## The linearity assumption in fits of radial parameters

Let $H=\sum_j p_jO_j$, with $N_p$ real parameters and fixed Hermitian scalar operators of even parity. We minimise $S=\sum_i[E_i^{\rm obs}-E_i(p)]^2$ over $N>N_p$ assigned levels with independent errors of equal variance. If levels of equal $J$ and parity are nondegenerate, perturbation theory gives, for a step $\delta$,

$$E_i(p+\delta)=E_i(p)+(A\delta)_i+q_i(\delta)+O(\delta^3),\qquad A_{ij}=\langle i|O_j|i\rangle,$$

$$q_i=\tfrac12\delta^TB_i\delta=\sum_{m\ne i}\frac{|\langle m|\sum_j\delta_jO_j|i\rangle|^2}{E_i-E_m}.$$

Here $B_i$ is the Hessian of $E_i$, and $m$ runs over states with the same $J$, $M$ and parity as $i$.

**Linearity enters when $q$ is dropped**, which freezes the eigenvectors during the step. With $d=E^{\rm obs}-E(p)$, minimisation then gives

$$\delta^{(1)}=CA^Td,\qquad C=(A^TA)^{-1}.$$

The covariance is $\sigma^2C$, estimated with $\sigma^2=r^Tr/(N-N_p)$ and $r=d-A\delta^{(1)}$. We require $A$ to have full column rank: a null vector is a parameter combination that moves no level at first order.

### The first correction

Keeping $q$, the condition that $S$ be stationary reads

$$\sum_i\,[d_i-(A\delta)_i-q_i]\,[A_{ij}+(B_i\delta)_j]=0.$$

Insert $\delta=\delta^{(1)}+\delta^{(2)}+\dots$, ordered in powers of $d$. First order gives $A^Tr=0$, which $\delta^{(1)}$ satisfies. Second order gives

$$\boxed{\delta^{(2)}=C\Big[\sum_i r_iB_i\delta^{(1)}-A^Tq(\delta^{(1)})\Big].}$$

The first term couples the residuals to the change in slopes. The second compensates the curvature of the levels and survives when $r=0$.

### The configuration $p^2$

Put $f=F^2/25$, where $F^2$ is the Slater integral, and let $\zeta$ be the spin–orbit parameter. The level $^3P_1$ lies at $E_{\rm av}-3f-\zeta/2$. In the bases $(^3P_0,{}^1S_0)$ and $(^3P_2,{}^1D_2)$, the blocks of $H-E_{\rm av}$ are

$$\begin{pmatrix}-3f-\zeta&-\sqrt2\,\zeta\\-\sqrt2\,\zeta&12f\end{pmatrix},\qquad\begin{pmatrix}-3f+\zeta/2&\zeta/\sqrt2\\\zeta/\sqrt2&3f\end{pmatrix},$$

with off-diagonal signs fixed by a choice of phases. The levels are

$$E^\pm_{J=0}=E_{\rm av}+\tfrac12(9f-\zeta)\pm R_0,\qquad E^\pm_{J=2}=E_{\rm av}+\tfrac14\zeta\pm R_2.$$

Each $R_J=\sqrt{u^2+v^2}$, with $(u,v)=((15f+\zeta)/2,\sqrt2\,\zeta)$ for $J=0$ and $(3f-\zeta/4,\zeta/\sqrt2)$ for $J=2$. The quadratic term in the expansion of $R_J$ is $(u\,\delta v-v\,\delta u)^2/2R_J^3$, so

$$q_{J=1}=0,\qquad q^\pm_{J=0}=\pm\frac{225\,w^2}{4R_0^3},\qquad q^\pm_{J=2}=\pm\frac{9\,w^2}{4R_2^3},\qquad w=f\,\delta\zeta-\zeta\,\delta f.$$

Both $q_i$ and $B_i\delta$ contain the factor $w$. Hence $\delta^{(2)}$ vanishes if the linear step preserves the coupling ratio $\zeta/f$.

### Size in a model of Pb I $6p^2$

Generate five model levels from the assumed values $E_{\rm av}$ = 14000, $F^2$ = 23000 and $\zeta$ = 7000 cm⁻¹. Raise the $J=1$ level by an assumed error of 300 cm⁻¹, and use the resulting set as $E^{\rm obs}$.

From the assumed start tabulated below, the linear step changes $\zeta/f$ from 6 to 7.78. It gives $|q_{J=0}|$ = 59.7 cm⁻¹, $|q_{J=2}|$ = 64.5 cm⁻¹ and $\sigma$ = 185 cm⁻¹. In the table, $\delta^*$ is the step found by minimising $S$ numerically without expansion, and entries are in cm⁻¹.

| Parameter | Start | $\delta^{(1)}$ | $\delta^{(2)}$ | $\delta^*-\delta^{(1)}$ | Standard error of linear fit |
|---|---|---|---|---|---|
| $E_{\rm av}$ | 14000 | 87.2 | -3.4 | -4.0 | 93.6 |
| $F^2$ | 25000 | -2322.9 | -82.4 | -64.7 | 558.4 |
| $\zeta$ | 6000 | 1058.7 | -36.7 | -35.4 | 110.1 |

In this model, $\delta^{(2)}$ removes more than half of the linearisation error $\delta^*-\delta^{(1)}$ in each parameter, and each correction is smaller than the corresponding standard error. For $\zeta$ the correction amounts to 3.5% of the linear step, or 0.33 standard errors.

The exact departure from linearity, $E_i(p+\delta)-E_i(p)-(A\delta)_i$, is compared below with its quadratic approximation $q_i$ for the upper $J=0$ and lower $J=2$ levels. The step leaves from the tabulated start, with $\delta F^2$ held at its linear-fit value of -2322.9 cm⁻¹ while $\delta\zeta$ varies. Both quantities vanish where $\zeta/f$ keeps its starting value of 6; $q_i$ underestimates the size of the departure at smaller ratios and overestimates it at larger ones, including the ratio 7.78 reached by the linear step.

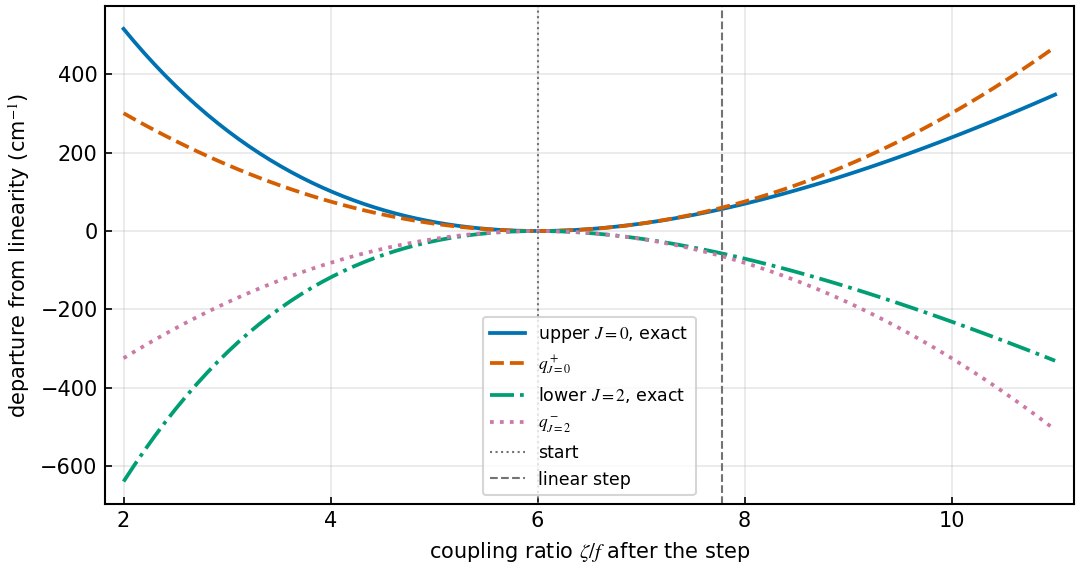

